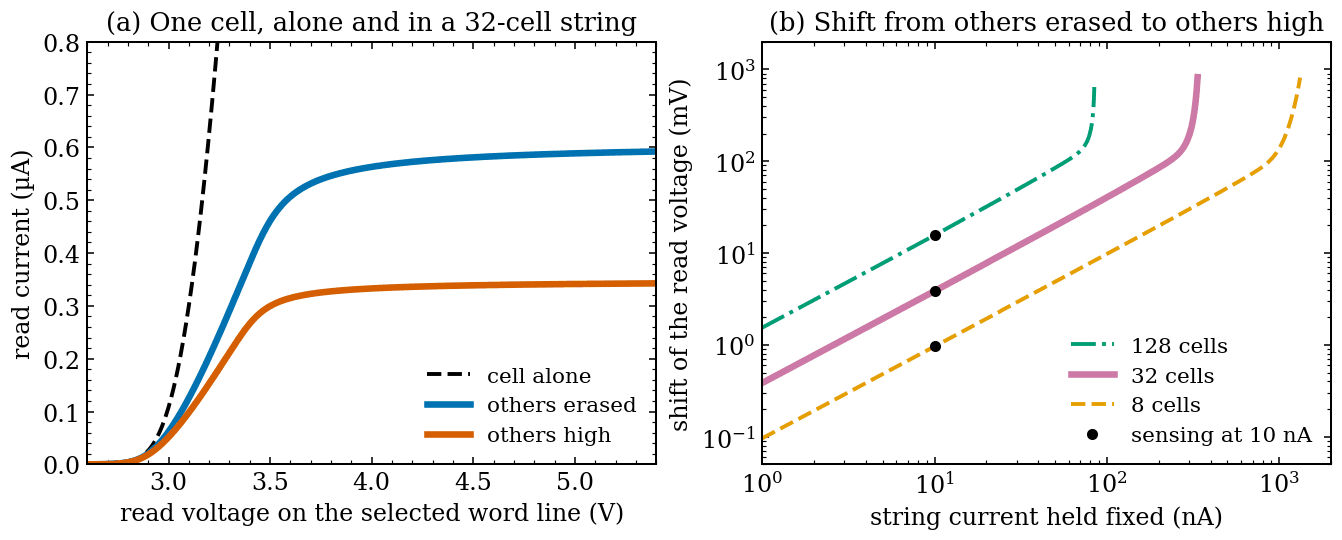

Start on the left, with the dashed black curve. This is one flash memory cell: a transistor whose stored charge sets its threshold, the gate voltage at which it starts to conduct. To read the cell, we raise the gate voltage and watch for current. Alone, with half a volt across it, the cell turns on near 3 V and soon leaves the top of the panel.

Now put it in the middle of a chain of 32 cells, with the same half volt across the whole chain. That is the blue curve. The other 31 cells are held open by a high gate voltage of 6.2 V, but an open transistor is still a resistor, and the links between cells add resistance too. So the current levels off: once our cell conducts well, the rest of the chain sets the limit. Half a volt divided by the blue plateau gives about 0.85 MΩ, over half of it in the links.

The orange curve adds the memory's own contents. Our cell is unchanged, but its neighbours now all store the highest threshold instead of being erased. The same 6.2 V opens them less, so they resist more. Do the same division for the orange plateau, subtract the blue result, and you have the price of that data in megaohms.

Does this spoil the reading? The stored value is judged by the gate voltage needed to reach a chosen current, so compare blue and orange *horizontally*. Lay a ruler across the panel at 0.3 µA. The curves are about 0.2 V apart. Slide the ruler down towards zero, and the gap closes.

The right panel plots that horizontal gap for every position of the ruler. Stay with the pink curve, our 32-cell chain. Over most of its length, ten times the current gives ten times the shift. That is Ohm's law, seen through a transistor. Current flowing through the cells between ours and the grounded end lifts the potential at our cell's source terminal. The gate must then rise to compensate, in this model by 1.7 mV for each millivolt at the source.

That lets us weigh a single neighbour. At the middle black dot, the shift is about 4 mV at 10 nA. Divide by 1.7, then by the current: roughly 235 kΩ of extra resistance below our cell. Sixteen cells sit there, so each one has gained about 15 kΩ by being programmed. We have measured the neighbours without touching them.

The cells on the other side hardly enter at these small currents. They lower the voltage at our cell's drain, but enough remains there to keep the transistor saturated, and a saturated transistor barely responds to its drain.

Follow pink to the right, and this comfort ends. The curve turns almost straight up. Read the current where that happens, then look for the same current on the left panel: it is the orange plateau. Near that limit, the rest of the chain uses up nearly all of the half volt, and even a large increase in our cell's gate voltage buys almost no more current. The wall on the right and the ceiling on the left are the same fact.

Now bring in the other two chain lengths. In their straight parts, the three curves are parallel and evenly spaced. Each step from 8 to 32 to 128 cells puts four times as many resistors below the middle cell, and so multiplies the shift by four. The wall moves too, towards smaller currents, because a longer chain has a lower ceiling.

So the shift follows the product of chain length and sensing current, as long as we stay well away from the wall. Use that as a design rule. Start at the middle dot and go horizontally left until you meet the teal curve. You have made the chain four times longer at no cost in shift; the current where you land tells you what you paid instead. The sensing circuit must now recognise a signal that much weaker.

These are model strings, with cell properties of the order met in vertical flash memory, and the two backgrounds are extremes: every neighbour erased, or every neighbour at the top. What carries over is the way to think about it. A cell in a chain has no threshold entirely its own. It has one that depends on what its neighbours remember, and the sensing current decides how loudly they speak.

The run behind this took 0.55 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
